# Saturation of a stress void in a blocked copper line

A line under tension holds fewer atoms than its stress-free state would place in the same volume. Once a void opens at one end, atoms leave the void surface, enter the line and relax the tension. The void stops growing when the line has taken up its full deficit.

## Model and conventions

The line occupies $0<x<L$ and has constant cross-section. Tension is positive, and $\sigma(x,t)$ is the hydrostatic stress. No current flows, the temperature is constant, and atomic diffusion is the one process that relaxes stress. The void spans the cross-section at $x=0$, and its length $\ell$ is small enough that the diffusion problem keeps its boundary at $x=0$.

With atomic volume $\Omega$ and diffusivity $D$, the chemical potential $\mu=\mu_0-\Omega\sigma$ gives the atomic flux, to lowest order in strain,

$$J=\frac{D}{k_BT}\frac{\partial\sigma}{\partial x}.$$

Atoms therefore move toward higher tension. Adding atoms lowers the tension according to $d\sigma=-B\,dC/C$, where $C\simeq1/\Omega$ is the atomic concentration and $B$ the effective modulus. Conservation of atoms then yields

$$\frac{\partial\sigma}{\partial t}=\kappa\frac{\partial^2\sigma}{\partial x^2},\qquad \kappa=\frac{DB\Omega}{k_BT}.$$

The conditions are

- $\sigma(x,0)=\sigma_0$, a uniform initial tension;
- $\sigma(0,t)=0$, a stress-free void surface;
- $J(L,t)=0$, a blocking barrier, so $\partial\sigma/\partial x=0$ at $x=L$.

## An attempt that is wrong

**The derivation in this section contains an error, and its result is wrong.**

Expand the stress in modes that vanish at the ends of the line:

$$\sigma_w=\sum_{n\ \mathrm{odd}}\frac{4\sigma_0}{n\pi}\sin\frac{n\pi x}{L}\;e^{-n^2\pi^2\kappa t/L^2}.$$

The atoms gained by the line came from the void, so

$$\ell_w=\frac1B\int_0^L(\sigma_0-\sigma_w)\,dx
=\frac{\sigma_0L}{B}\left[1-\frac{8}{\pi^2}\sum_{n\ \mathrm{odd}}\frac{e^{-n^2\pi^2\kappa t/L^2}}{n^2}\right].$$

The longest relaxation time would be $L^2/(\pi^2\kappa)$. The formula starts at zero and saturates at $\sigma_0L/B$, so neither limit in time exposes the error.

## The symptom

Hold $t$ fixed and let $L\to\infty$. The barrier moves out of reach, and the void must grow as it does in a semi-infinite line. There the stress is $\sigma_0\,\mathrm{erf}\!\left(x/\sqrt{4\kappa t}\right)$, and the void grows at the rate

$$\frac{d\ell}{dt}=\Omega J(0,t)=\frac{\kappa}{B}\left.\frac{\partial\sigma}{\partial x}\right|_{x=0}=\frac{\sigma_0}{B}\sqrt{\frac{\kappa}{\pi t}},
\qquad \ell=\frac{2\sigma_0}{B}\sqrt{\frac{\kappa t}{\pi}}.$$

The attempt gives

$$\frac{d\ell_w}{dt}=\frac{8\kappa\sigma_0}{BL}\sum_{n\ \mathrm{odd}}e^{-n^2\pi^2\kappa t/L^2}.$$

For large $L$ the sum over odd $n$, whose spacing is 2, becomes half an integral:

$$\sum_{n\ \mathrm{odd}}e^{-n^2\pi^2\kappa t/L^2}\;\to\;\frac12\int_0^\infty e^{-n^2\pi^2\kappa t/L^2}\,dn=\frac{L}{4\sqrt{\pi\kappa t}}.$$

The rate becomes $(2\sigma_0/B)\sqrt{\kappa/(\pi t)}$, twice the semi-infinite value. A distant barrier appears to double the growth rate.

## The faulty line

The fault is the choice of $\sin(n\pi x/L)$. These modes set $\sigma=0$ at $x=L$, which describes a second void surface. For odd $n$ their slope at $x=L$ is the negative of their slope at $x=0$. Atoms therefore enter the line through both ends at equal rates, and half of the material credited to the void has come through the barrier.

## The mended derivation

Put $\sigma=X(x)\,e^{-\kappa q^2t}$, so that $X''=-q^2X$. The void condition $X(0)=0$ selects $X=\sin qx$. The barrier condition is $X'(L)=0$, hence

$$\cos qL=0,\qquad q=\frac{m\pi}{2L},\qquad m=1,3,5,\ldots$$

These modes are orthogonal on $0<x<L$, with $\int_0^L\sin^2qx\,dx=L/2$. Since $\int_0^L\sin qx\,dx=2L/(m\pi)$, the coefficients for a uniform start are

$$\frac{2}{L}\,\sigma_0\,\frac{2L}{m\pi}=\frac{4\sigma_0}{m\pi}.$$

The stress is therefore

$$\sigma=\sum_{m\ \mathrm{odd}}\frac{4\sigma_0}{m\pi}\sin\frac{m\pi x}{2L}\;e^{-m^2\pi^2\kappa t/(4L^2)}.$$

No atoms cross $x=L$, so the line's gain now equals the void's loss. Integrating $(\sigma_0-\sigma)/B$ over the line gives

$$\boxed{\;\ell(t)=\frac{\sigma_0L}{B}\left[1-\frac{8}{\pi^2}\sum_{m\ \mathrm{odd}}\frac{e^{-m^2\pi^2\kappa t/(4L^2)}}{m^2}\right]\;}$$

The longest relaxation time belongs to $m=1$:

$$\tau=\frac{4L^2}{\pi^2\kappa}.$$

At $t=0$ the identity $\sum_{m\ \mathrm{odd}}1/m^2=\pi^2/8$ gives $\ell=0$. For $t\to\infty$ the length tends to $\sigma_0L/B$. For $L\to\infty$ at fixed $t$, the same conversion of sum to integral gives the semi-infinite growth rate, without the factor of two.

## Size of the error in a long bake

Take a copper segment with $L=$ 200 µm, baked for 1000 hours at 175 °C. The model assumes an initial tension $\sigma_0=$ 200 MPa and a stress diffusivity $\kappa=$ 5 × 10⁻¹⁵ m²/s at the bake temperature.

For $B$, the model assumes that rigid surroundings fix the size and shape of each slice of the line, and that added atoms would expand a free slice equally in all directions. The elastic strain is then isotropic, and a cubic crystal responds with hydrostatic stress whatever its orientation:

$$B=\frac{C_{11}+2C_{12}}{3}.$$

The compiled room-temperature values $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa (Blaschke) give $B=$ 137 GPa, which the model also uses at the bake temperature. The saturated void length is $\sigma_0L/B=$ 292 nm.

The symptom shows early in the bake. After 10 hours the semi-infinite law gives 22.1 nm and the mended formula 22.1 nm, while the wrong attempt gives 44.2 nm.

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Longest relaxation time (hours) | 225 | 901 |
| Void length at the end of the bake (nm) | 289 | 214 |
| Growth still to come (nm) | 2.79 | 78.0 |
| Time to reach 90 % of saturation (hours) | 471 | 1880 |

The wrong attempt overstates the void length at the end of the bake by 35.1 %. It understates the growth still to come by a factor of 28.0. It also places the 90 % point inside the bake, whereas the mended result places it after the end. These figures belong to the model with its assumed $\sigma_0$ and $\kappa$.

Compared with the semi-infinite law, the wrong attempt starts with twice the slope, while the mended formula follows the law until the barrier slows the growth. The void lengths are plotted against $\sqrt t$, on which the semi-infinite law is a straight line, with $L=$ 200 µm, $\sigma_0=$ 200 MPa, $\kappa=$ 5 × 10⁻¹⁵ m²/s and $B=$ 137 GPa held fixed. Both formulas approach the same saturated length, but at the end of the bake the wrong attempt has almost reached it and the mended result is still well below.

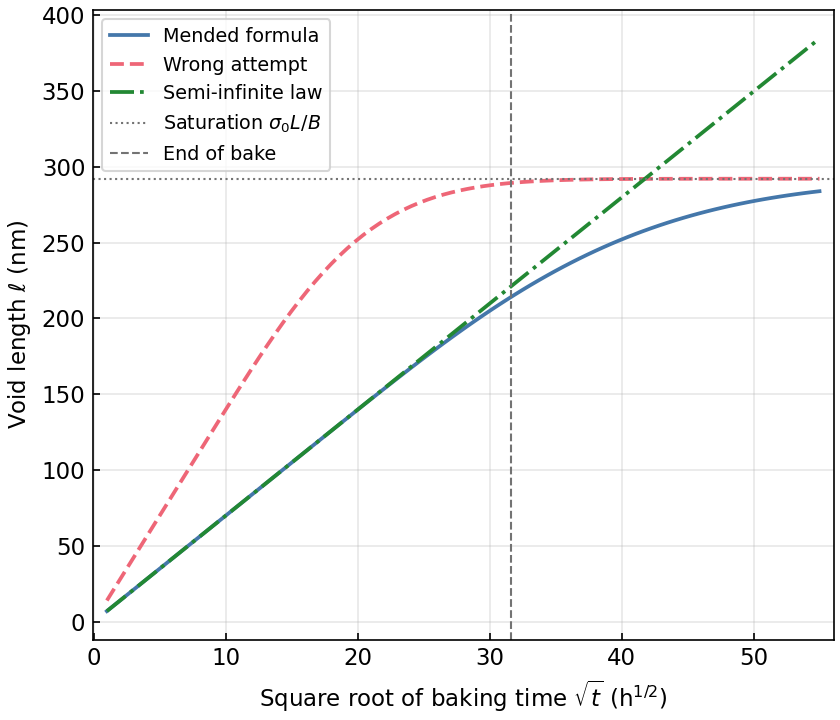

The slip also distorts a fit. The wrong formula at stress diffusivity $\kappa$ equals the mended formula at $4\kappa$. If $\sigma_0L/B$ is known and $\kappa$ is fitted to a void length below saturation, the wrong formula returns one quarter of the value that the mended formula returns.